# Ambipolar diffusion of a proton and its counter-ion: limits and scaling

A photoacid that is fully dissociated into H⁺ and a monovalent anion A⁻ spreads as one neutral profile with

$$D_a=\frac{2D_HD_A}{D_H+D_A},$$

where $D_H$ and $D_A$ are the diffusivities of the separate ions. For positive, finite diffusivities $D_a$ stays below twice the smaller one, because $D_H/(D_H+D_A)<1$ and $D_A/(D_H+D_A)<1$. This page derives the result, finds what replaces it when neutrality is relaxed, and locates the crossovers for a model of a nonaflate acid in a methacrylate resist.

## Premises and model

The profile varies along $x$ alone, with period $p$ and wave number $q=2\pi/p$. Both ions are mobile, and no other mobile ions or fixed charges are present. No acid is created or lost during the bake. The diffusivities and the relative permittivity $\varepsilon_r$ are uniform and constant, the ions follow the mean electric potential $\psi$, and no voltage is applied across a period.

The bake is at 363 K for 60 s, and the period is 40 nm. All material parameters are assumed:

| Parameter | Assumed value |
|---|---|
| $D_H$ | 10 nm²/s |
| $D_A$ | 0.5 nm²/s |
| $\varepsilon_r$ | 4 |
| mean acid concentration $c_0$ | 0.05 nm⁻³ |
| initial relative modulation $m$ | 0.1 |

The numbers below therefore belong to the model, not to a measured resist.

## Where the result comes from

With $\phi=e\psi/k_BT$, the particle fluxes are

$$J_H=-D_H(c_H'+c_H\phi'),\qquad J_A=-D_A(c_A'-c_A\phi'),$$

where a prime means $\partial/\partial x$. Set $c_H=c_A=c$. Subtracting the two conservation laws shows that $j=J_H-J_A$ does not depend on $x$. Dividing

$$j=-(D_H-D_A)c'-(D_H+D_A)c\,\phi'$$

by $c$ and integrating over one period gives $j\int dx/c=0$, since $\ln c$ and $\phi$ are both periodic. Hence $j=0$, and

$$\phi'=-\delta\,\frac{c'}{c},\qquad \delta=\frac{D_H-D_A}{D_H+D_A}.$$

Inserting this field in either flux gives $J=-D_ac'$, because $D_H(1-\delta)=D_A(1+\delta)=D_a$. The field slows the faster ion and speeds up the slower one. Under neutrality the resulting diffusion equation is linear for any positive profile.

The potential difference between the crest and trough of the initial profile has magnitude $(k_BT/e)\,|\delta|\ln[(1+m)/(1-m)]$, here 5.68 mV. For $D_H>D_A$ the crest is negative.

## Dimensional analysis

To relax neutrality, add Poisson's equation,

$$\phi''=-\frac{e^2}{\varepsilon_r\varepsilon_0k_BT}(c_H-c_A),$$

and take small modulations $c_H=c_0+h\cos qx$ and $c_A=c_0+a\cos qx$. Concentration, permittivity and temperature then enter through one length, the Debye length

$$\lambda=\sqrt{\frac{\varepsilon_r\varepsilon_0k_BT}{2e^2c_0}}.$$

The linear equations are

$$\dot h=-D_H\left[q^2h+\frac{h-a}{2\lambda^2}\right],\qquad
\dot a=-D_A\left[q^2a-\frac{h-a}{2\lambda^2}\right].$$

The quantities $D_H,D_A,q,\lambda,t$ contain two dimensions, length and time. They form three independent groups:

- mobility ratio, $r=D_A/D_H$;
- screening group, $u=q^2\lambda^2$;
- bake group, $\Theta=D_aq^2t$.

In the model, $r=$ 0.0500, $u=$ 0.00171 and $\Theta=$ 1.41.

## Regimes of the mobility ratio

In the neutral limit $u\to0$, expanding $D_a$ gives three forms:

| Regime | $D_a$ with leading correction |
|---|---|
| slow anion, $r\ll1$ | $2D_A(1-r+\dots)$ |
| similar ions, $r\approx1$ | $\tfrac12(D_H+D_A)(1-\delta^2)$ |
| slow proton, $r\gg1$ | $2D_H(1-1/r+\dots)$ |

The middle form is an identity; near $r=1$ it shows that the correction to the arithmetic mean is quadratic in $\delta$. The outer asymptotes $2D_A$ and $2D_H$ cross at $r=1$, where $D_a$ is half of either.

The local scaling exponents are

$$\frac{\partial\ln D_a}{\partial\ln D_H}=\frac{D_A}{D_H+D_A},\qquad
\frac{\partial\ln D_a}{\partial\ln D_A}=\frac{D_H}{D_H+D_A}.$$

They add up to 1. In the model they are 0.0476 for the proton and 0.952 for the anion. The ambipolar diffusivity is 0.952 nm²/s, against a ceiling of 1 nm²/s. Doubling $D_H$ at fixed $D_A$ raises $D_a$ by 2.44 %; doubling both doubles it.

## Regimes of the screening group

Take $D_H>D_A$; exchanging the labels covers the opposite case. A mode that decays as $e^{-Dq^2t}$ satisfies

$$uD^2-(D_H+D_A)\left(u+\tfrac12\right)D+D_HD_A(1+u)=0.$$

Solving for $u$ instead of $D$ gives

$$u=\frac{D_H+D_A}{2}\,\frac{D_a-D}{(D_H-D)(D-D_A)}.$$

As $D$ falls from $D_a$ to $D_A$, the right-hand side rises steadily from zero to infinity. The quadratic is negative at $D=D_H$, so this root below $D_H$ is the slower mode. Its diffusivity $D_s$ therefore falls from $D_a$ to $D_A$ as $u$ grows.

**Strong screening, $u\ll1$.** Expansion about $D_a$ gives

$$D_s=D_a\left(1-\delta^2u+\dots\right).$$

The correction scales as $\varepsilon_rT/(c_0p^2)$ at fixed diffusivities. It vanishes for equal ions, which need no field to stay together.

**Weak screening, $u\gg1$.** Expansion about $D_A$ gives

$$D_s=D_A\left(1+\frac{1}{2u}+\dots\right).$$

The other mode has diffusivity $D_H[1+1/(2u)+\dots]$. The two rates thus approach those of independent ions.

**Crossover.** Define it by $D_s=(D_a+D_A)/2$. The formula for $u$ then gives

$$u_{1/2}=\frac{(1+r)^2}{(1-r)(2+r)}.$$

This tends to $1/2$ for $r\to0$. It diverges for $r\to1$, where $D_a$ and $D_A$ merge and no crossover remains.

The slow-mode diffusivity $D_s$ is plotted against $u$ for fixed $D_H=$ 10 nm²/s and $D_A=$ 0.5 nm²/s. It stays near $D_a$ at small $u$, passes midway between $D_a$ and $D_A$ at $u_{1/2}=$ 0.566, and approaches $D_A$ at large $u$.

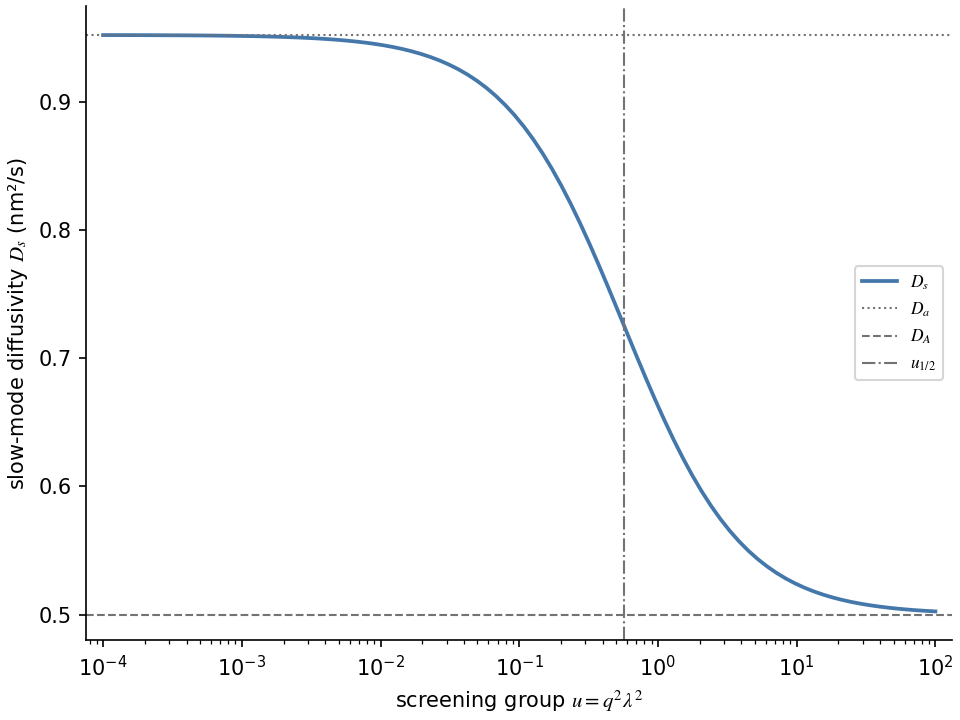

At fixed $\lambda$ the crossover period is $p_{1/2}=2\pi\lambda/\sqrt{u_{1/2}}$. At fixed period the crossover concentration is $c_{1/2}=c_0u/u_{1/2}$. Raising the product $\varepsilon_rT$ by the factor $u_{1/2}/u$ would reach the same point, with the diffusivities held fixed.

For the model, $\lambda=$ 0.263 nm, $p_{1/2}=$ 2.20 nm and $c_{1/2}=$ 1.51 × 10⁻⁴ nm⁻³. The period and concentration both lie on the strongly screened side. The leading correction lowers $D_s$ by 0.140 %.

**A check on the premises.** The Coulomb energy of two ions equals $k_BT$ at the separation

$$\ell_B=\frac{e^2}{4\pi\varepsilon_r\varepsilon_0k_BT},$$

which is 11.5 nm here. The mean spacing $c_0^{-1/3}$ is 2.71 nm, which is smaller. The Coulomb energy at the mean spacing therefore exceeds $k_BT$. Full dissociation and the mean-field treatment are imposed on this model; its inputs do not justify them. The values that contain $\lambda$ are results of the stated equations under those premises.

## Regimes of time

### Charge separation at the start

Let both ions start with the same modulation $h_0$, and let $u\ll1$. Subtracting the linear equations gives, to leading order in $u$,

$$\frac{d(h-a)}{dt}=-\frac{h-a}{\tau}-(D_H-D_A)q^2h_0,\qquad
\tau=\frac{2\lambda^2}{D_H+D_A}.$$

Here $h$ and $a$ were replaced by $h_0$ in the diffusion terms. This is consistent, because their relative changes during $\tau$ are of order $u$. The solution is

$$h-a=-2\delta u\,h_0\left(1-e^{-t/\tau}\right).$$

Inserting it in the equation for $\dot h$ gives the momentary proton diffusivity

$$D_H(t)=D_H\left[1-\delta\left(1-e^{-t/\tau}\right)\right].$$

For $t\ll\tau$ it is $D_H(1-\delta t/\tau+\dots)$, so the proton starts as a free ion. For $t\gg\tau$ it is $D_a$ plus the vanishing term $D_H\delta e^{-t/\tau}$. The anion follows the same law with $D_H\to D_A$ in front and $\delta\to-\delta$.

The linear growth of the charge meets its plateau at $t=\tau$, which is the crossover. In the model $\tau=$ 0.0132 s, shorter than the bake.

### Loss of contrast during the bake

Let $C=h/h_0$ be the remaining proton contrast. In the neutral limit,

$$C=e^{-\Theta}=e^{-q^2\sigma^2/2},\qquad \sigma=\sqrt{2D_at}.$$

For a short bake, $C=1-\Theta+\Theta^2/2+\dots$. For a long bake, $C$ decays exponentially. The crossover $\Theta=1$ lies at $t_*=1/(D_aq^2)$ for a fixed period, or at $p_*=2\pi\sqrt{D_at}$ for a fixed bake.

The first correction from finite screening has two parts. The slow mode decays at $D_a(1-\delta^2u)$, and the initial transient removes an extra fraction

$$D_Hq^2\delta\int_0^\infty e^{-t/\tau}\,dt=\delta(1+\delta)u.$$

For $t\gg\tau$ and to first order in $u$,

$$\ln C=-\Theta+\delta^2u\,\Theta-\delta(1+\delta)u.$$

For $D_H>D_A$ the two corrections cancel at $\Theta=(1+\delta)/\delta$. Before that point the transient dominates and lowers the proton contrast; after it the slower decay dominates and raises it. The model bake lies before the cancellation, at $\Theta=$ 1.41 against 2.11.

The neutral model gives $\sigma=$ 10.7 nm and $C=$ 0.244. An uncharged species with diffusivity $D_A$ would retain 0.477, and one with $D_H$ would retain 3.72 × 10⁻⁷.

## Crossovers at a glance

| Variable | Crossover | Model crossover | Model condition |
|---|---|---|---|
| mobility ratio | $r=1$ | 1 | 0.0500 |
| period, screening | $2\pi\lambda/\sqrt{u_{1/2}}$ | 2.20 nm | 40 nm |
| concentration | $c_0u/u_{1/2}$ | 1.51 × 10⁻⁴ nm⁻³ | 0.05 nm⁻³ |
| time, charge separation | $2\lambda^2/(D_H+D_A)$ | 0.0132 s | 60 s |
| time, contrast | $1/(D_aq^2)$ | 42.6 s | 60 s |
| period, contrast | $2\pi\sqrt{D_at}$ | 47.5 nm | 40 nm |

The model sits on the slow-anion, strongly screened side, past the charge transient and past the contrast crossover. At fixed contrast and fixed $r$, the permitted bake time in the neutral limit scales as $p^2/D_A$. Halving the period then requires a bake four times shorter, or an anion and a proton that are both four times slower.